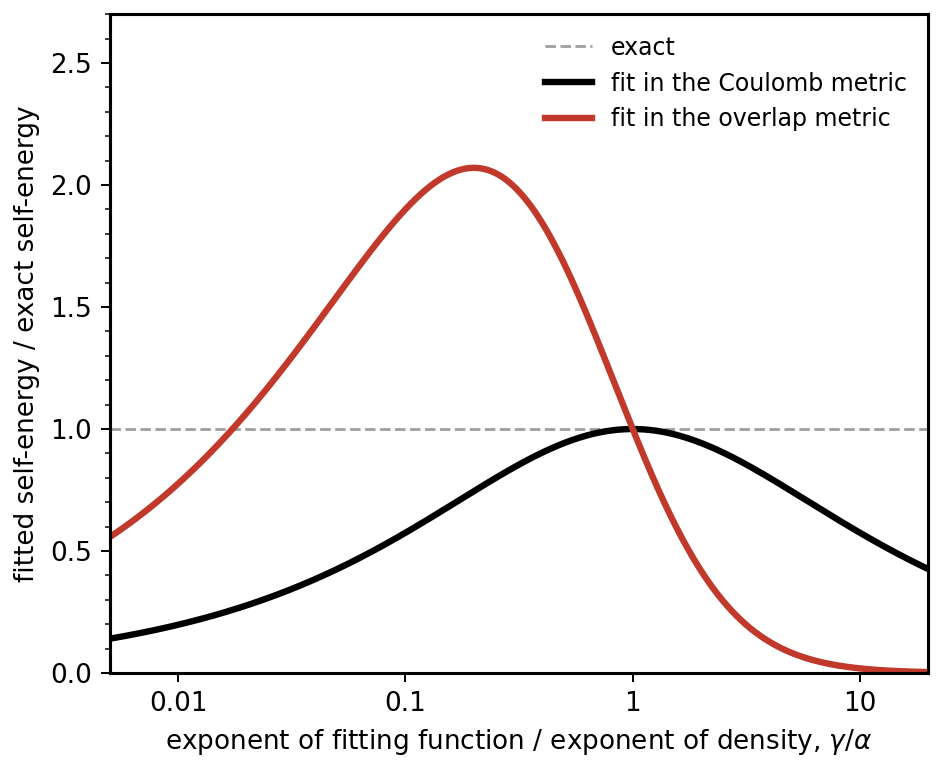

We have one spherical Gaussian charge cloud, and we replace it by another with the same centre but a different exponent. Only the height of the substitute is free. The two curves are two ways of choosing it, both worked out from closed formulas.

The black recipe minimises the electrostatic self-energy of the leftover charge. The red one minimises the squared leftover density, summed over space.

Start where the curves meet, at equal exponents. Follow each a little way to either side. Black leaves the dashed line flat; red cuts straight through it. For black, the missing energy is exactly the self-energy of the leftover, so it is quadratic in the misfit and never negative. Red has a first-order error, and its sign depends on which way you missed. If your fitting function is roughly right and you want electrostatic energies, take black.

Now go to the far left, to 0.01. Here red is the curve nearer to the dashed line. What has it got right?

An exponent a hundred times smaller means a cloud ten times wider. With the same charge, its self-energy would be one tenth of the exact value. Red stands at almost 0.8, eight times that. Self-energy grows as charge squared, so the red cloud must carry about $\sqrt{8} \approx 2.8$ times the true charge. Too much charge, spread too thin: two errors that partly cancel. Read black at the same place and repeat the sum. Its charge is wrong too, but only about half as large as red's.

So red wins on energy out here, but I wouldn't build a method on that win. Its dependable strength is the job it was designed for: if you need the density itself, with the smallest squared error, no other height of this Gaussian does better.

Choose the recipe by what you'll compute next: black for the repulsion between charges, red for the density point by point.